Dear colleague,

The rotation rate at which your copper disk loses its two coexisting states depends on the cube root of the growth that leaks through the suppressor layer. For an assumed leakage of 0.001 of the bare-copper growth velocity, the model below puts the threshold 46.9 percent lower than the formula without leakage. I first derive that formula, then mark the step at which leakage was dropped, and then put it back.

\textbf{The model.} Let $\theta$ be the fraction of the disk covered by the polyether and $u=1-\theta$ the open fraction. The suppressor adsorbs on open sites with rate constant $k$ from a solution whose concentration at the surface is $C_s$. It is broken down in proportion to its coverage and to the mean growth velocity $v$ of the copper, with a coefficient $\kappa$ that has the dimension of an inverse length. Hence
\begin{equation}
\frac{du}{dt}=\kappa v(1-u)-kC_s u .
\label{rate}
\end{equation}
I take the coverage as uniform over the disk, leave out copper-ion depletion and ohmic drop, and let the broken-down suppressor stay in the deposit. The potential is fixed, so $k$, $\kappa$ and the growth velocities of bare and covered copper are constants. The quantity you vary is the bulk concentration $C_b$. Bistability means that two stable steady states exist at the same $C_b$.

Let $\Gamma$ be the amount of suppressor per area at full coverage. The product $k\Gamma$ is then a velocity, the adsorption velocity. With a diffusion layer of thickness $\delta$ and diffusion coefficient $D$, the transport velocity is $m=D/\delta$. I assume that the concentration profile follows the coverage without delay. The flux through the layer then equals the adsorption flux:
\begin{equation}
m(C_b-C_s)=k\Gamma C_s u
\quad\Longrightarrow\quad
C_s=\frac{C_b}{1+gu},\qquad g=\frac{k\Gamma}{m}.
\label{flux}
\end{equation}
An open surface therefore depletes the solution next to it, and this depletion helps it to stay open. The strength of that feedback is $g$.

\textbf{The threshold without leakage.} Suppose that covered copper does not grow. With $v_0$ for the growth velocity of bare copper, $v=v_0u$. Define the scaled concentration $c=kC_b/(\kappa v_0)$. Equations (\ref{rate}) and (\ref{flux}) give
\begin{equation}
\frac{1}{\kappa v_0}\frac{du}{dt}
=u\left[(1-u)-\frac{c}{1+gu}\right].
\label{noleak}
\end{equation}
The common factor $u$ makes the fully covered disk, $u=0$, a steady state at every concentration. Near $u=0$ the bracket is $1-c$, so this passive state is stable for $c>1$. The other steady states obey
\begin{equation}
c=(1-u)(1+gu)=1+(g-1)u-gu^2 .
\label{parabola}
\end{equation}
If $g\le 1$, the right-hand side falls from 1 as $u$ grows, and no open state exists for $c>1$. If $g>1$, it first rises to $(1+g)^2/(4g)$ and then falls. For $c$ between 1 and this maximum there are two open states. The bracket in (\ref{noleak}) equals the right-hand side of (\ref{parabola}) minus $c$, divided by $1+gu$, so the state on the falling part is stable. It coexists with the stable passive state. Bistability thus ends at $g=1$, that is, at $D/\delta=k\Gamma$.

The rotating disk fixes $\delta$. Let $\omega$ be the angular velocity, $\nu$ the kinematic viscosity and $z$ the distance from the disk. I use the leading term of the flow towards the disk throughout the diffusion layer, $v_z=-Bz^2$ with $B=a_w\omega^{3/2}\nu^{-1/2}$. Here $a_w=0.51023$ is the dimensionless radial wall shear of von K\'arm\'an's flow over an infinite rotating disk. The steady balance $v_zC'=DC''$ gives $C'\propto\exp[-Bz^3/(3D)]$. Defining $\delta$ as $(C_b-C_s)/C'(0)$, one finds
\begin{equation}
\delta=\int_0^\infty e^{-Bz^3/(3D)}\,dz
=J\left(\frac{D}{B}\right)^{1/3},
\qquad
J=\int_0^\infty e^{-y^3/3}\,dy=1.288.
\label{delta}
\end{equation}
Hence $m=J^{-1}a_w^{1/3}D^{2/3}\nu^{-1/6}\omega^{1/2}$, which is Levich's law. Setting $m=k\Gamma$ yields the threshold without leakage,
\begin{equation}
\omega_0=J^2a_w^{-2/3}\,(k\Gamma)^2\nu^{1/3}D^{-4/3}
=2.60\,(k\Gamma)^2\nu^{1/3}D^{-4/3}.
\label{omega0}
\end{equation}

\textbf{Where the assumption enters.} It enters in the factor $u$ in front of the bracket in (\ref{noleak}). That factor came from $v=v_0u$, which says that a fully covered disk stops growing and so stops breaking down its suppressor. Now let fully covered copper grow with velocity $v_1=\varepsilon v_0$, where $0<\varepsilon<1$. Then
\begin{equation}
v=v_0\left[u+\varepsilon(1-u)\right]
=v_0(1-\varepsilon)(u+r),
\qquad
r=\frac{\varepsilon}{1-\varepsilon}=\frac{v_1}{v_0-v_1}.
\label{leak}
\end{equation}
At $u=0$ equation (\ref{rate}) now gives $du/dt=\kappa v_1>0$. The fully covered disk is no longer a steady state, because leakage growth opens it. The passive state moves to a finite open fraction.

All steady states now lie on one curve,
\begin{equation}
c(u)=(1-\varepsilon)(1-u)(1+gu)\left(1+\frac{r}{u}\right),
\label{curve}
\end{equation}
which runs from infinity at $u\to0$ down to zero at $u=1$. The rate can be written as
\begin{equation}
\frac{1}{\kappa v_0}\frac{du}{dt}=\frac{u}{1+gu}\,[c(u)-c].
\end{equation}
A steady state is therefore stable where $c(u)$ falls and unstable where it rises. Bistability requires a rising stretch.

\textbf{The corrected threshold.} Multiplying out (\ref{curve}) and differentiating gives
\begin{equation}
\frac{1}{1-\varepsilon}\frac{dc}{du}
=g(1-r-2u)-1-\frac{r}{u^2}.
\label{slope}
\end{equation}
The second derivative of the right-hand side with respect to $u$ is $-6r/u^4$, which is negative, so the right-hand side has a single maximum. Setting its first derivative to zero, $-2g+2r/u^3=0$, places the maximum at $u=(r/g)^{1/3}$. Its height there is
\begin{equation}
g(1-r)-1-3g^{2/3}r^{1/3}.
\label{height}
\end{equation}
A rising stretch exists if and only if this height is positive and its position lies below $u=1$. Put $x=g^{-1/3}$ and $a=r^{1/3}$, and divide (\ref{height}) by $g$. The result factorises:
\begin{equation}
1-x^3-a^3-3xa=(1-x-a)\,(1+x^2+a^2+x+a-xa).
\label{factor}
\end{equation}
The second factor is half of $(x-a)^2+(1+x)^2+(1+a)^2$ and hence positive. The sign is that of $1-x-a$. When $x+a<1$, the maximum sits at $u=xa<1/4$, inside the physical range. The curve then falls, rises and falls again, and the two falling parts supply two stable states for every $c$ between the local minimum and the local maximum. The condition for bistability is therefore
\begin{equation}
\left(\frac{m}{k\Gamma}\right)^{1/3}
+\left(\frac{v_1}{v_0-v_1}\right)^{1/3}<1 .
\label{criterion}
\end{equation}
Transport and leakage enter in the same way, each as a cube root. If $v_1\ge v_0/2$, the second term is at least 1 and bistability is absent at every rotation rate.

Because $m$ varies as $\omega^{1/2}$, the first term in (\ref{criterion}) is $(\omega/\omega_0)^{1/6}$. The threshold with leakage is
\begin{equation}
\omega_c=\omega_0\left[1-\left(\frac{v_1}{v_0-v_1}\right)^{1/3}\right]^6,
\qquad v_1<\frac{v_0}{2}.
\label{omegac}
\end{equation}
For small leakage $r^{1/3}$ equals $\varepsilon^{1/3}$ up to a term of order $\varepsilon^{4/3}$, and the expansion begins
\begin{equation}
\frac{\omega_c}{\omega_0}=1-6\varepsilon^{1/3}+15\varepsilon^{2/3}-\dots
\label{first}
\end{equation}
The first correction is $-6\varepsilon^{1/3}$.

\textbf{Why a cube root.} Take $g=1+q$ with $q$, $u$ and $r$ small. The slope (\ref{slope}) reduces to $q-2u-r/u^2$. Without leakage the rising stretch is $0<u<q/2$, so just above $g=1$ it is confined to a nearly covered disk. The leakage term $-r/u^2$ is strongest at small $u$, which is where that stretch lies. The two negative terms together are smallest at $u=r^{1/3}$, where they sum to $3r^{1/3}$. The feedback must therefore exceed $g=1+3r^{1/3}$. Since $\omega=\omega_0/g^2$, the coefficient 3 becomes the 6 in (\ref{first}).

\textbf{Your disk with the smaller polyether.} I treat it as a model system with these assumed parameters: adsorption velocity $k\Gamma=20\ \mu$m/s, diffusion coefficient $D=200\ \mu$m$^2$/s, kinematic viscosity $\nu=1$ mm$^2$/s, and $\varepsilon=0.001$ as above. The numbers that follow belong to this model.

Equation (\ref{omega0}) gives $\omega_0=88.8$ rad/s, or 848 revolutions per minute. Equation (\ref{omegac}) gives $\omega_c=47.2$ rad/s, or 451 revolutions per minute. The first correction by itself would lower the threshold by 60 percent. The next term in (\ref{first}) returns 15 percent of $\omega_0$, and the closed form gives a total reduction of 46.9 percent. At the corrected threshold the stable states merge at an open fraction $u=a(1-a)=0.0900$, whereas without leakage they merge at $u=0$.

For comparison, take a larger polyether with an assumed $D=100\ \mu$m$^2$/s and leave the other parameters unchanged. Its thresholds are 2140 revolutions per minute without leakage and 1140 with it. Faster diffusion lowers both thresholds through the factor $D^{-4/3}$. The ratio $\omega_c/\omega_0$ contains neither $D$ nor $k\Gamma$ nor $\nu$, so the relative correction is the same for both molecules as long as they leak equally.

The next table varies the assumed leakage for the smaller polyether.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\varepsilon$ (parts per million) & $1-6\varepsilon^{1/3}$ & $\omega_c/\omega_0$ & threshold (rev/min)\\
\hline
10 & $0.871$ & 0.877 & 744\\
100 & $0.722$ & 0.752 & 638\\
1000 & $0.400$ & 0.531 & 451\\
10000 & $-0.293$ & 0.232 & 197\\
\hline
\end{tabular}
\end{center}

In the last row the expansion cut after its first correction is negative, which no rotation rate can be. There the closed form (\ref{omegac}) is needed. To keep the reduction of the threshold below 10 percent, the leakage must stay below 5.3 parts per million.

The threshold falls steadily as the leakage grows, and the expansion cut after its first correction drops ever further below the closed form until it crosses zero at $\varepsilon=0.00463$. Plotted are $\omega_c/\omega_0$ from (\ref{omegac}) and $1-6\varepsilon^{1/3}$ against $\varepsilon$ on a logarithmic axis. Neither curve depends on $k\Gamma$, $D$ or $\nu$, so no values of these need to be fixed.

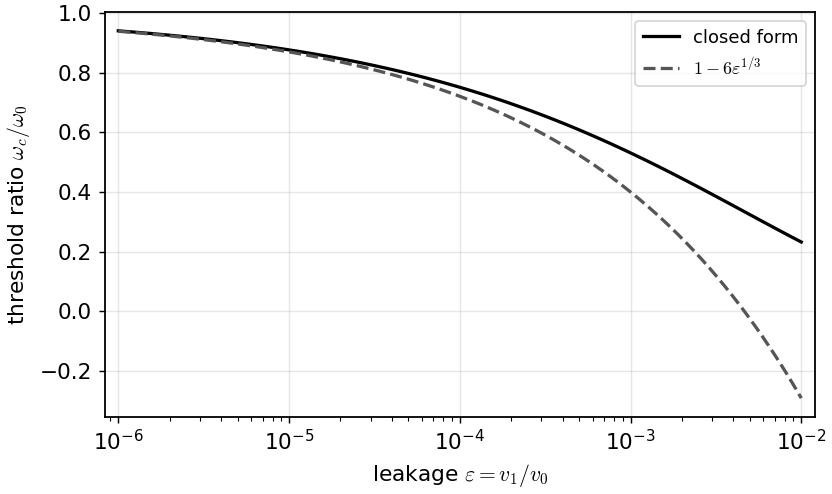

\textbf{What a concentration scan would show.} Consider two speeds in the model. At 600 revolutions per minute, below $\omega_0$ but above $\omega_c$, the formula without leakage predicts bistability for $c$ between 1 and $(1+g)^2/(4g)$, an interval of relative width $(g-1)^2/(4g)$, here 0.75 percent. With leakage the left side of (\ref{criterion}) is 1.04, which exceeds 1. The growth velocity then follows the concentration along a single branch.

At 300 revolutions per minute the left side of (\ref{criterion}) is 0.941, and bistability survives. The zeros of (\ref{slope}) bound it to $c$ between 1.049 and 1.073. Without leakage the interval would run from 1 to 1.069, so leakage narrows it. In the middle of the surviving interval the passive state has an open fraction of 0.021 and the active state one of 0.28. By (\ref{leak}) the active disk grows 13 times as fast as the passive one.

\textbf{What to measure.} The correction needs the ratio $v_1/v_0$ at the potential of the scan. A bath without suppressor gives $v_0$, because $c=0$ corresponds to $u=1$ on the curve (\ref{curve}). A bath with a high suppressor concentration gives $v_1$. For $c\gg1$ the passive state has $u\approx\varepsilon/c$, and by (\ref{leak}) its growth velocity exceeds $v_1$ by the relative amount $(1-\varepsilon)/c$, which vanishes as $c$ grows.

Equation (\ref{omegac}) gives
\begin{equation}
\frac{d\ln\omega_c}{d\ln r}=-\frac{2a}{1-a},
\label{sensitivity}
\end{equation}
which is $-0.222$ for the assumed leakage. A small relative error in $r$ thus reaches the threshold multiplied by 0.222 in magnitude. Leaving the leakage out altogether gives $\omega_0$ in place of $\omega_c$, which is 88.2 percent too high.

Yours sincerely